\section*{Comments on the minimax EWMA weight}

\paragraph{The statement.}
A process has gain $b$, its controller works with a model gain $b_0$, and the ratio $r=b/b_0$ is a fixed but unknown number in $[r_1,r_2]$ with $0<r_1\le r_2$. The disturbance is a random walk. The EWMA weight that minimises the largest long-run output variance over this interval is
\begin{equation}
L^*=\frac{2}{r_1+r_2},
\label{eq:L}
\end{equation}
and that largest variance, divided by the smallest variance attainable with a known gain, is
\begin{equation}
K=\frac{(r_1+r_2)^2}{4r_1r_2}.
\label{eq:K}
\end{equation}

\paragraph{``EWMA controller'': which reading enters which setting?}
Take chemical-mechanical polishing as the model process. Wafer $t$ is polished for a time $u_t$ and loses a thickness $y_t$, with target $T$:
\begin{equation}
y_t=b\,u_t+d_t,\qquad d_{t+1}=d_t+\varepsilon_{t+1}.
\label{eq:process}
\end{equation}
The shocks $\varepsilon_t$ are independent, with mean zero and variance $\sigma^2>0$. Every wafer is measured without error before the next one is polished. The controller keeps an estimate $a_t$ of the offset and sets the next time from it:
\begin{equation}
a_t=L\,(y_t-b_0u_t)+(1-L)\,a_{t-1},\qquad u_{t+1}=\frac{T-a_t}{b_0}.
\label{eq:ewma}
\end{equation}
Thus $L$ multiplies the newest reading. Write $z_t=y_t-T$ for the output error. Since $b_0u_t=T-a_{t-1}$, the bracket in (\ref{eq:ewma}) equals $z_t+a_{t-1}$. Hence $a_t=a_{t-1}+Lz_t$, and
\begin{equation}
u_{t+1}-u_t=-\frac{L}{b_0}\,z_t .
\label{eq:integral}
\end{equation}
The controller is an integrator, and $L$ and $b_0$ enter its steps through the quotient $L/b_0$ alone.

\paragraph{``Known-gain optimum'': optimum among which rules?}
Let any rule choose $u_{t+1}$ from the readings up to wafer $t$. Then
\begin{equation}
z_{t+1}=\varepsilon_{t+1}+h_t,\qquad h_t=b\,u_{t+1}+d_t-T,
\end{equation}
where $h_t$ is independent of $\varepsilon_{t+1}$. The variance of $z_{t+1}$ is therefore $\sigma^2$ plus the variance of $h_t$, so it is at least $\sigma^2$. Both derivations below show that the EWMA rule reaches $\sigma^2$ at $L=1/r$. The reference value in (\ref{eq:K}) is thus $\sigma^2$ for every $r$. Because it does not depend on $r$, minimising the largest variance and minimising the largest ratio to the known-gain optimum are the same problem.

\section*{First derivation: recursion and balance of the end points}

\paragraph{``The closed loop is autoregressive'': the missing subtraction.}
Subtract (\ref{eq:process}) for wafer $t$ from the same equation for wafer $t+1$ and insert (\ref{eq:integral}):
\begin{equation}
z_{t+1}-z_t=b\,(u_{t+1}-u_t)+\varepsilon_{t+1}=-rL\,z_t+\varepsilon_{t+1}.
\end{equation}
With $\varphi=1-rL$ this is
\begin{equation}
z_{t+1}=\varphi\,z_t+\varepsilon_{t+1}.
\label{eq:ar}
\end{equation}
The random walk itself has dropped out; its increments remain.

\paragraph{``Hence the variance'': why a limit exists, and when.}
Let $V_t$ be the variance of $z_t$. The shock $\varepsilon_{t+1}$ is independent of $z_t$, so no cross term appears:
\begin{equation}
V_{t+1}=\varphi^2V_t+\sigma^2 .
\label{eq:balance}
\end{equation}
For $|\varphi|<1$ the solution from a finite start $V_0$ is
\begin{equation}
V_t=\varphi^{2t}V_0+\sigma^2\,\frac{1-\varphi^{2t}}{1-\varphi^2},
\end{equation}
and its limit is
\begin{equation}
V(r,L)=\frac{\sigma^2}{1-\varphi^2}=\frac{\sigma^2}{rL\,(2-rL)} .
\label{eq:V}
\end{equation}
For $|\varphi|\ge1$, equation (\ref{eq:balance}) gives $V_t\ge V_0+t\sigma^2$, which grows without bound; there $V$ is set to infinity. The mean of $z_t$ is $\varphi^t$ times its starting value and tends to zero in the stable case, so $V$ is also the long-run mean square error about the target. Its least value over $L$ is $\sigma^2$, reached at $\varphi=0$, that is, at $L=1/r$.

\paragraph{``The worst gain is an end point'': which end, and why not an interior one?}
By (\ref{eq:V}), $V$ increases with $|\varphi|$. The worst gain at fixed $L$ is therefore the one that maximises $|1-rL|$. This is the absolute value of a linear function of $r$, hence convex in $r$, and a convex function on an interval takes its maximum at an end. For $L>0$,
\begin{equation}
F(L)=\max_{r_1\le r\le r_2}|1-rL|=\max\,(1-r_1L,\;r_2L-1).
\label{eq:F}
\end{equation}
The two other signs are not needed, because $r_1L-1\le r_2L-1$ and $1-r_2L\le 1-r_1L$. The first entry of (\ref{eq:F}) describes a loop that corrects too little at the lowest gain. The second describes a loop that corrects too much at the highest gain.

\paragraph{``Equate the two'': why equality gives the minimum.}
The first entry falls with $L$ and the second rises. They meet where $1-r_1L=r_2L-1$, which is $L=L^*$ of (\ref{eq:L}). Their common value is
\begin{equation}
\varphi^*=\frac{r_2-r_1}{r_1+r_2}<1 .
\label{eq:phistar}
\end{equation}
If $0<L<L^*$, then $F(L)\ge1-r_1L>\varphi^*$. If $L>L^*$, then $F(L)\ge r_2L-1>\varphi^*$. If $L\le0$, then $1-r_1L\ge1$ and the loop is unstable. So $L^*$ is the unique minimiser. Inserting (\ref{eq:phistar}) in (\ref{eq:V}) gives
\begin{equation}
\frac{V^*}{\sigma^2}=\frac{1}{1-\varphi^{*2}}
=\frac{(r_1+r_2)^2}{(r_1+r_2)^2-(r_2-r_1)^2}
=\frac{(r_1+r_2)^2}{4r_1r_2},
\end{equation}
which is (\ref{eq:K}).

\paragraph{``Set the derivative to zero'': why this fails here.}
For $r_1<r_2$ the worst-case variance has a kink at $L^*$. To the left of it the gain $r_1$ is the worst, to the right $r_2$. The one-sided slopes follow from (\ref{eq:V}):
\begin{equation}
-\frac{2r_1\varphi^*\sigma^2}{(1-\varphi^{*2})^2}\quad\mbox{(left)},\qquad
+\frac{2r_2\varphi^*\sigma^2}{(1-\varphi^{*2})^2}\quad\mbox{(right)}.
\end{equation}
Neither is zero. The right slope is steeper by the factor $r_2/r_1$, so to first order a weight slightly too large costs more than one too small by the same amount.

\section*{Second derivation: spectrum and a two-gain bound}

\paragraph{``The transfer function'': how to treat a disturbance without a stationary spectrum.}
The random walk has no stationary spectrum, but its increments do: their spectral density is $\sigma^2/2\pi$ on $-\pi<\omega\le\pi$. Drive the differenced loop with $\varepsilon_t=\mathrm{e}^{i\omega t}$, and write $u_t-u_{t-1}=D\,\mathrm{e}^{i\omega t}$, $z_t=G\,\mathrm{e}^{i\omega t}$ and $q=\mathrm{e}^{-i\omega}$. The control law and the differenced process read
\begin{equation}
D=-\frac{L}{b_0}\,q\,G,\qquad (1-q)\,G=b\,D+1 .
\end{equation}
Eliminating $D$ gives
\begin{equation}
G(\omega)=\frac{1}{1-(1-rL)\,\mathrm{e}^{-i\omega}} .
\label{eq:G}
\end{equation}
No division by $1-q$ took place, so the formula holds at $\omega=0$ as well.

\paragraph{``Integrate the spectrum'': the integral itself.}
With $\varphi=1-rL$ and $|\varphi|<1$, the variance is
\begin{equation}
V=\frac{\sigma^2}{2\pi}\int_{-\pi}^{\pi}\frac{d\omega}{1-2\varphi\cos\omega+\varphi^2}.
\end{equation}
The substitution $s=\tan(\omega/2)$ has $\cos\omega=(1-s^2)/(1+s^2)$ and $d\omega=2\,ds/(1+s^2)$, so that
\begin{equation}
V=\frac{\sigma^2}{2\pi}\int_{-\infty}^{\infty}\frac{2\,ds}{(1-\varphi)^2+(1+\varphi)^2s^2}
=\frac{\sigma^2}{(1-\varphi)(1+\varphi)} .
\end{equation}
It is convenient to work with the reciprocal
\begin{equation}
p(r,L)=\frac{\sigma^2}{V}=1-\varphi^2=2rL-r^2L^2 ,
\label{eq:p}
\end{equation}
a quadratic in $L$. Its largest value is 1, at $L=1/r$, which again gives the known-gain optimum.

\paragraph{``Provided the loop is stable'': what the integral does not report.}
For $|\varphi|>1$ the integral is still finite, but it is not the variance of the controlled process. One unit shock leaves the error $\varphi^k$ after $k$ further wafers, and the squares of these errors have a finite sum if and only if $|\varphi|<1$. By (\ref{eq:p}) this condition is $p>0$. When $p\le0$ the variance is therefore set to infinity.

\paragraph{``No weight does better'': a bound from two gains.}
Give the end gains $r_1$ and $r_2$ weights $w_1,w_2\ge0$ with $w_1+w_2=1$, and define
\begin{equation}
m=w_1r_1+w_2r_2,\qquad S=w_1r_1^2+w_2r_2^2 .
\end{equation}
The smaller of two numbers does not exceed their weighted mean. Completing the square then gives, for every $L$,
\begin{equation}
\min_{i=1,2}p(r_i,L)\le 2mL-SL^2=\frac{m^2}{S}-S\left(L-\frac{m}{S}\right)^2\le\frac{m^2}{S}.
\label{eq:bound}
\end{equation}
If both $p(r_i,L)$ are positive, the larger of the two variances is at least $\sigma^2S/m^2$. If one of them is not positive, the larger variance is infinite and the bound holds too.

\paragraph{``Choose suitable weights'': where they come from.}
The bound is most useful when $S/m^2$ is largest. Each end gain satisfies $r_i^2=(r_1+r_2)r_i-r_1r_2$, and averaging gives $S=(r_1+r_2)m-r_1r_2$. Therefore
\begin{equation}
\frac{S}{m^2}=\frac{r_1+r_2}{m}-\frac{r_1r_2}{m^2},
\end{equation}
a downward parabola in $1/m$ with its top at
\begin{equation}
\frac1m=\frac{r_1+r_2}{2r_1r_2}=\frac12\left(\frac1{r_1}+\frac1{r_2}\right).
\end{equation}
This value lies between $1/r_2$ and $1/r_1$, so it can be reached; the weights are $w_1=r_2/(r_1+r_2)$ and $w_2=r_1/(r_1+r_2)$. At the top $S=r_1r_2$, and
\begin{equation}
\max_{i=1,2}\frac{V(r_i,L)}{\sigma^2}\ge\frac{S}{m^2}=\frac{(r_1+r_2)^2}{4r_1r_2}
\quad\mbox{for every }L .
\label{eq:lower}
\end{equation}
Equality requires the square in (\ref{eq:bound}) to vanish, hence $L=m/S=2/(r_1+r_2)$.

\paragraph{``And the bound is attained'': the gains in between.}
It remains to show that at $L^*$ no gain in the interval has a larger variance than (\ref{eq:lower}). Direct expansion gives
\begin{equation}
p(r,L^*)-\frac{4r_1r_2}{(r_1+r_2)^2}=L^{*2}\,(r-r_1)(r_2-r).
\label{eq:gap}
\end{equation}
The right side is non-negative on $[r_1,r_2]$ and zero at both ends. So $V(r,L^*)\le K\sigma^2$ throughout, with equality at the ends. This proves (\ref{eq:L}) and (\ref{eq:K}) a second time.

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes take a linear process with a constant gain, a random-walk disturbance, one reading per wafer without error or extra delay, a fixed target and a constant weight. Neither uses a normal distribution of the shocks. Neither restricts $L$ to values up to 1.

\paragraph{The first route.}
It needs a start of finite variance, independent of later shocks, and obtains the long-run variance as a limit. Its minimax step uses one property of the criterion, namely that it increases with $|1-rL|$. Any other criterion with this property has the same minimiser $L^*$.

\paragraph{The second route.}
It needs a stationary regime, a flat spectrum of the increments and a separate test of stability. Its minimax step uses the quadratic form (\ref{eq:p}), so it is tied to the variance. Its lower bound uses the two end gains alone. The result therefore also holds for any set of possible gains that contains $r_1$ and $r_2$ and lies between them.

\section*{The polishing pad}

\paragraph{``Varying by 20\%'': relative to what?}
Let the gain fall by 20\% over the pad life, and let $b_0$ be the gain of the new pad. Then $r_1=0.80$ and $r_2=1$, and
\begin{equation}
L^*=1.111,\qquad K=1.0125.
\end{equation}
The worst variance lies 1.25\% above the known-gain optimum. With $L=1$ and the same $b_0$, the old pad would be the worst case, with an excess of 4.17\%.

The old pad, with $r_1=0.80$, is compared with the new one, with $r_2=1$, by plotting the excess variance $V/\sigma^2-1$ of each against the weight $L$. Below $L^*$ the old pad has the larger excess, above it the new pad. The curves cross at $L^*$, where the larger of the two is smallest.

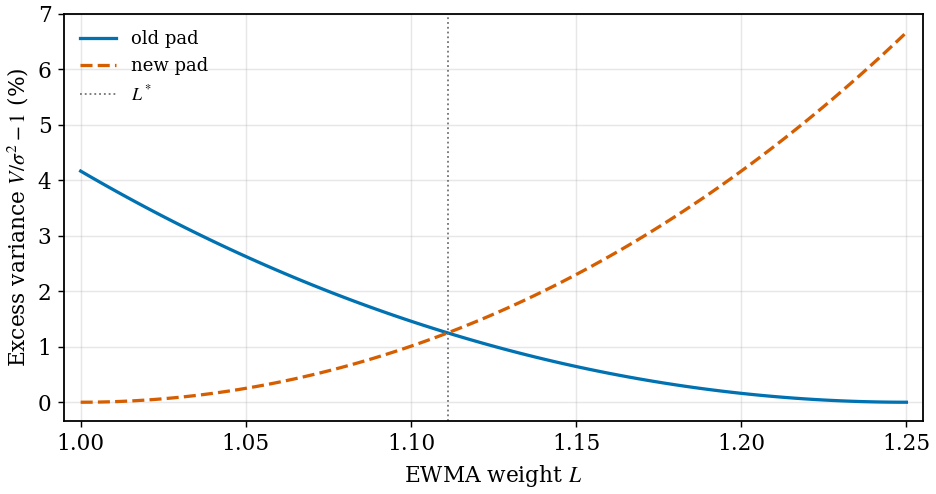

\paragraph{``A weight above 1'': is this still an average?}
Here $1-L^*$ is negative, so (\ref{eq:ewma}) is no longer an average with non-negative weights. Equation (\ref{eq:integral}) shows a way round: the quotient $L/b_0$ fixes the steps. Weight 1 with the model gain
\begin{equation}
\frac{b_0}{L^*}=\frac{r_1b_0+r_2b_0}{2}
\end{equation}
gives the same steps, and this model gain is the midpoint of the possible gains. For an assumed new-pad gain of 3 nm/s it is 2.70 nm/s. If $b_0$ is kept and $L\le1$ is imposed, the best weight is the smaller of 1 and $L^*$, because $F$ falls on $0<L<L^*$.

\paragraph{``The gain is constant'': but the pad wears.}
Let the gain follow a given sequence $b_t=r_tb_0$ with $r_t$ in $[r_1,r_2]$. The subtraction that led to (\ref{eq:ar}) now leaves one more term:
\begin{equation}
z_{t+1}=(1-r_tL)\,z_t+\varepsilon_{t+1}+(b_{t+1}-b_t)\,u_{t+1}.
\label{eq:wear}
\end{equation}
Set $L=L^*$ and split $z_t=x_t+g_t$. The part $x_t$ starts at $z_0$ and is driven by the shocks; the part $g_t$ starts at zero and is driven by the last term. Assume that $z_0$ is independent of later shocks and has a mean square of at most $V^*=K\sigma^2$. Since $|1-r_tL^*|\le\varphi^*$, the mean square of $x_{t+1}$ is at most $\varphi^{*2}V^*+\sigma^2=V^*$ whenever that of $x_t$ is at most $V^*$. It thus stays below or at $V^*$ for the whole pad life.

Let $\Delta$ bound the root mean square of the last term in (\ref{eq:wear}). By the triangle inequality for root mean squares, that of $g_{t+1}$ is at most $\varphi^*$ times that of $g_t$ plus $\Delta$, hence never above $\Delta/(1-\varphi^*)$. Together,
\begin{equation}
\sqrt{\langle z_t^2\rangle}\le\sigma\sqrt{K}+\frac{\Delta}{1-\varphi^*}.
\label{eq:rms}
\end{equation}
Assume a shock size $\sigma=4$ nm, a decline in 600 equal steps, and a root-mean-square polish time of at most 150 s at every wafer. Then $\Delta=0.150$ nm. The first term of (\ref{eq:rms}) is 4.025 nm, the second 0.169 nm, and the bound on the root-mean-square error of this model is 4.19 nm.